# Rectified Stark shift: the assumption of a fixed precession axis

## Statement

Take a spin qubit without relaxation, described in a fixed basis by

$$H=\frac h2\,\mathbf F(V)\cdot\boldsymbol\sigma,\qquad \mathbf F=f(V)\,\mathbf n,\qquad \mathbf n=(\sin\theta,\,0,\,\cos\theta). \tag{1}$$

The Larmor vector $\mathbf F$ follows the gate voltage instantaneously, and $f(V)$ and $\theta(V)$ are smooth. The drive is $V=V_0+V_{ac}\cos\omega t$ with $\omega=2\pi f_d$. Primes denote derivatives at $V_0$, and $f_0=f(V_0)>0$. To order $V_{ac}^2$ the time average of $f$ is shifted by

$$\delta f_0=\tfrac14V_{ac}^2f''. \tag{2}$$

Equating (2) with the shift of the precession frequency assumes that the axis $\mathbf n$ does not turn. If it turns, the shift to the same order is

$$\delta f=\delta f_0+\frac{f_R^2}{f_0}\,\frac{f_d^2}{f_0^2-f_d^2},\qquad f_R=\tfrac12V_{ac}f_0|\theta'|. \tag{3}$$

Here the precession frequency is the quasienergy splitting that tends to $f_0$ as $V_{ac}\to0$. Equation (3) requires $f_R\ll|f_0-f_d|$, $|f'|V_{ac}\ll f_d$, and that $f_0$ is not an integer multiple of $f_d$.

For a drive near $f_0$, define the resonance $f_{\rm res}$ as the drive frequency at which the Rabi oscillation is slowest. For $f_R\ll f_0$ and $|f'|V_{ac}\ll f_0$,

$$f_{\rm res}-f_0=\delta f_0-\frac{3f_R^2}{4f_0}. \tag{4}$$

Both shifts remain linear in the microwave power, taken proportional to $V_{ac}^2$, and independent of the slope $f'$. They do depend on the first derivative of the direction, $\theta'$.

## Where the assumption enters

Write the state as $U\psi$ with $U=e^{-i\theta\sigma_y/2}$. This frame follows the axis and is periodic with the drive, so it preserves the quasienergies. The Hamiltonian for $\psi$ is

$$\tilde H=U^\dagger HU-i\hbar U^\dagger\dot U=\frac h2f(V(t))\,\sigma_z-\frac\hbar2\dot\theta\,\sigma_y. \tag{5}$$

If $\dot\theta=0$, then $\tilde H$ is diagonal, the relative phase of the two states is $2\pi\int f\,dt$, and the spin precesses at the time average of $f$. In the expansion

$$f=f_0+f'V_{ac}\cos\omega t+\tfrac12f''V_{ac}^2\cos^2\omega t+\dots$$

the cosine averages to zero and its square to $1/2$, which gives (2). The assumption thus removes the last term of (5).

## The first correction

To first order in $V_{ac}$ that term is $\tfrac h2A\sin\omega t\,\sigma_y$, with $A=\theta'V_{ac}f_d$ and $|A|=2f_Rf_d/f_0$.

By Floquet's theorem the quasienergies are the eigenvalues of $\tilde H-i\hbar\partial_t$ on periodic states. The unperturbed states $|\pm,m\rangle=|\pm\rangle e^{im\omega t}$ have eigenvalues $h(\pm f_0/2+mf_d)$. Three terms act at order $V_{ac}^2$:

- The curvature term has a diagonal element, which adds $\delta f_0$ to the splitting.
- The slope term couples $|+,0\rangle$ equally to $|+,1\rangle$ and $|+,-1\rangle$. Their energy denominators are opposite, so the contributions cancel, and likewise for $|-,0\rangle$.
- The turning term couples $|+,0\rangle$ to $|-,\pm1\rangle$ with elements of modulus $h|A|/4$. It shifts $|+,0\rangle$ and $|-,0\rangle$ by opposite amounts.

The slope and turning terms reach different intermediate states, so they give no cross term. The $V_{ac}^2$ part of $\dot\theta$ has no diagonal element. Second-order perturbation theory therefore gives

$$\delta f-\delta f_0=2\left(\frac A4\right)^2\left[\frac1{f_0-f_d}+\frac1{f_0+f_d}\right], \tag{6}$$

which is (3).

For $f_d\ll f_0$ the correction vanishes as $f_d^2$. For $f_d\gg f_0$ it tends to $-f_R^2/f_0$. Since $f''=\mathbf n\cdot\mathbf F''+f_0\theta'^2$, the shift then becomes $\tfrac14V_{ac}^2\,\mathbf n\cdot\mathbf F''$. A slow drive thus averages the length of $\mathbf F$, and a fast drive averages the vector itself.

Near resonance $|+,0\rangle$ and $|-,1\rangle$ are nearly degenerate and are diagonalised together. The second term of (6) remains a perturbation and equals $f_R^2/(4f_0)$ at $f_d=f_0$. The gap of the pair, divided by $h$, is the frequency $G$ of the Rabi oscillation:

$$G^2=(f_0+s-f_d)^2+\frac{f_R^2f_d^2}{f_0^2},\qquad s=\delta f_0+\frac{f_R^2}{4f_0}.$$

Its minimum lies at $f_d=(f_0+s)/(1+f_R^2/f_0^2)$. Expanding to order $V_{ac}^2$ gives (4), and the minimum value of $G$ is $f_R$ to lowest order.

## Size for a model FinFET hole

Model a hole in a silicon fin by a $g$ tensor with fixed principal axes. A field $B$ bisects the $x$ and $z$ axes, so $\mathbf F=\mu_BB\,(g_x,0,g_z)/(\sqrt2\,h)$. The principal values are quadratic in $V-V_0$, with these assumed parameters:

| Axis | $g$ at $V_0$ | $g'$ (V⁻¹) | $g''$ (V⁻²) |
|---|---|---|---|
| $x$ | 1.5 | 4 | 10 |
| $z$ | 2.5 | −1 | 10 |

Differentiation gives

$$\theta'=\frac{g_zg_x'-g_xg_z'}{g_x^2+g_z^2},\qquad \frac{f''}{f_0}=\frac{g_xg_x''+g_zg_z''}{g_x^2+g_z^2}+\theta'^2.$$

At $B$ = 0.2 T and $V_{ac}$ = 10 mV the model has $f_0$ = 5.77 GHz, $\theta'$ = 1.35 rad/V and $f_R$ = 39.0 MHz. Equation (2) gives $\delta f_0$ = 0.943 MHz at every drive frequency.

The table lists the corrections and total shifts from (3) and (4). The last column comes from diagonalising the Floquet matrix of (1) in the fixed basis, with $|m|\le6$ and no expansion in $V_{ac}$. It agrees with the total shifts within 1%.

| $f_d/f_0$ | Correction (MHz) | Total shift (MHz) | Diagonalisation (MHz) |
|---|---|---|---|
| 0.3 | 0.026 | 0.969 | 0.969 |
| 0.8 | 0.469 | 1.412 | 1.412 |
| resonance | -0.198 | 0.745 | 0.745 |
| 1.1 | -1.522 | -0.579 | -0.579 |
| 3 | -0.297 | 0.646 | 0.646 |

At given $f_d/f_0$ the relative correction is set by

$$\eta=\frac{f_R^2/f_0}{\delta f_0}=\frac{f_0\theta'^2}{f''},$$

which contains neither $V_{ac}$ nor $B$, so lowering the power does not reduce it. The model has $\eta$ = 0.280, and its resonance shift is smaller than (2) by the fraction $3\eta/4$, or 21.0%. Above resonance the shift (3) is negative up to $f_d/f_0=(1-\eta)^{-1/2}$ = 1.18, where the correction cancels the rectified shift.

How far does the shift depart from the fixed-axis value on either side of resonance? The plot shows (3) and the four off-resonant diagonalisation results at $B$ = 0.2 T and $V_{ac}$ = 10 mV against $r$, the smaller of $f_d$ and $f_0$ divided by the larger, so that very slow and very fast drives both lie on the left and resonance is approached on the right. The slow branch starts at $\delta f_0$ = 0.943 MHz and rises, whereas the fast branch starts lower, near $(1-\eta)\,\delta f_0$ = 0.68 MHz, and falls through zero at $r$ = 0.85.

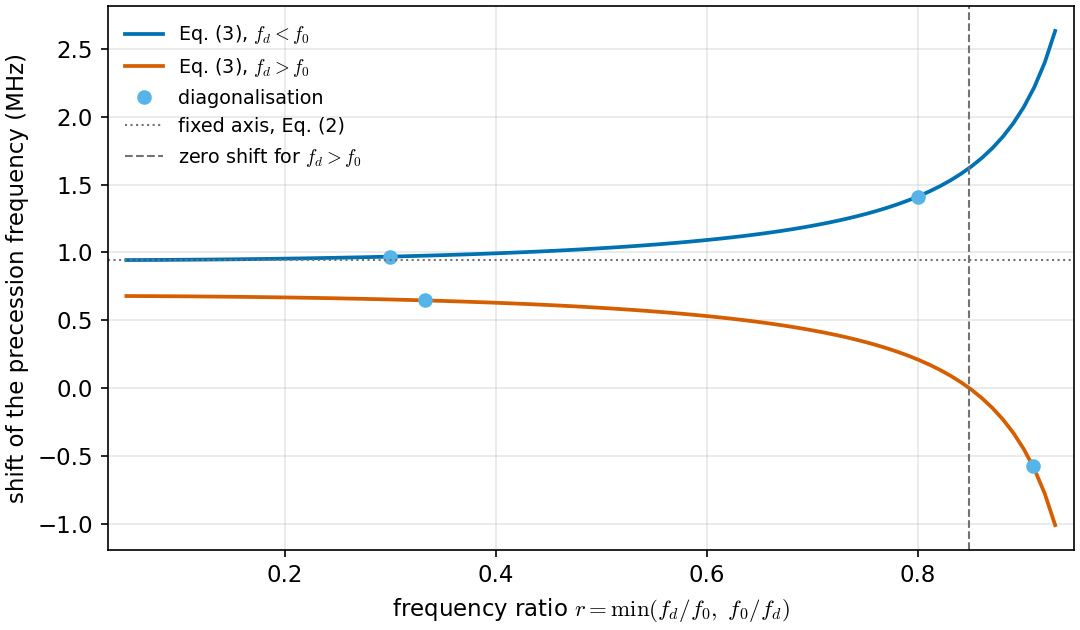

